An absorbed photon has to end in an eigenstate of the final system. Here that system is a model with round parameters, solved exactly: one discrete level $\phi$ attached to the end of a semi-infinite chain, whose states $|E\rangle$ form a single continuum. The coupling $V$ merges the two, so at each energy $E$ there is one final state, containing both $\phi$ and $|E\rangle$.

Their proportions follow from perturbation theory. Away from the resonance energy $E_r$, the admixture of $\phi$ into $|E\rangle$ goes as $1/(E-E_r)$, so the relative sign of the two parts reverses across $E_r$. Keep the sign of the $\phi$ part fixed, and the reversal appears in the continuum part. An angle $\Delta$, the phase shift of the chain's standing wave, records this: it climbs from near $0$ to near $\pi$, with $\sin\Delta$ weighting the $\phi$ part and $-\cos\Delta$ the continuum part.

Light reaches both parts. Let $d(E)$ be the transition amplitude to the uncoupled $|E\rangle$, and $\Phi_E$ the level $\phi$ together with the continuum states of other energies that it drags along. The total amplitude, divided by $d$, is $q\sin\Delta-\cos\Delta$, where $q$ measures the strength of the route through $\Phi_E$. In this model $q$ is real, positive and slowly varying.

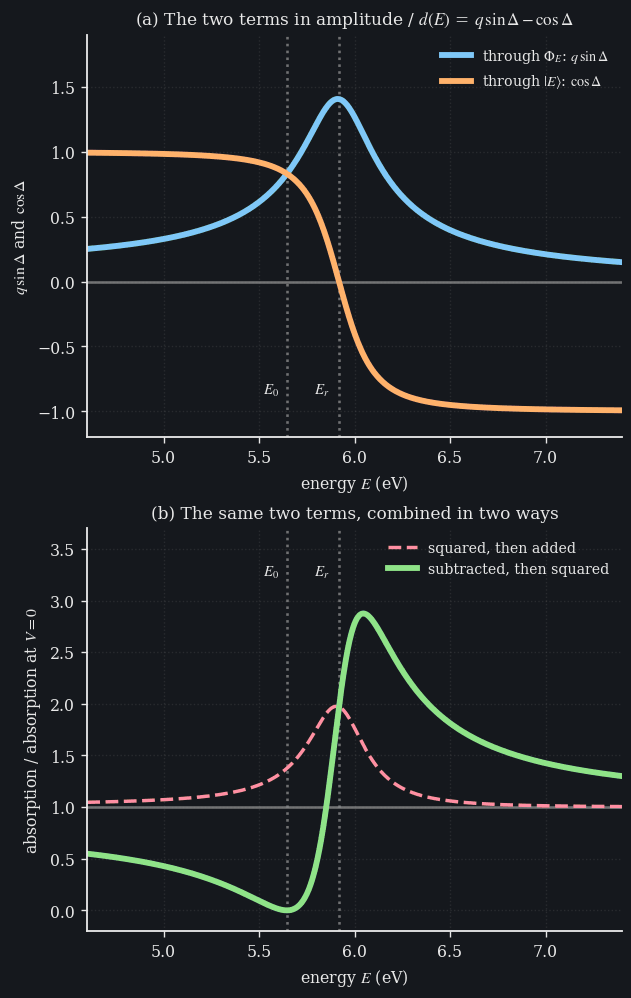

In panel (a), follow the two curves from the left edge to $E_r$. Orange starts above blue; at $E_r$ orange is zero while blue is near its peak. Both are continuous, so they must cross, and where they cross their difference is exactly zero. Halve the blue curve and the crossing slides towards $E_r$, but it can't disappear.

Neither route is closed at that energy. Read the height $h$ of the crossing: if the routes contributed independently, the absorption would be $2h^2$, which is where the dashed curve in panel (b) meets the line $E_0$. The green curve touches zero there because both routes lead to the same final state, so amplitudes combine before squaring.

The same rule produces the excess on the other side. At 6.5 eV, blue is about $0.4$ and orange about $-0.95$. Squaring first gives $0.16+0.90=1.06$; subtracting first gives $1.35^2\approx1.8$. The difference between the green and dashed curves is always $-2q\sin\Delta\cos\Delta$, which changes sign with $\cos\Delta$. The two curves therefore meet at $E_r$, on the steep flank between the green minimum and maximum.

The zero is exact because the amplitude ratio is real: a real quantity that changes sign has to pass through zero. A complex $q$ would leave an imaginary part that $\cos\Delta$ cannot cancel. A second continuum that absorbs light without coupling to $\phi$ would also fill the minimum, since its contribution is added after squaring.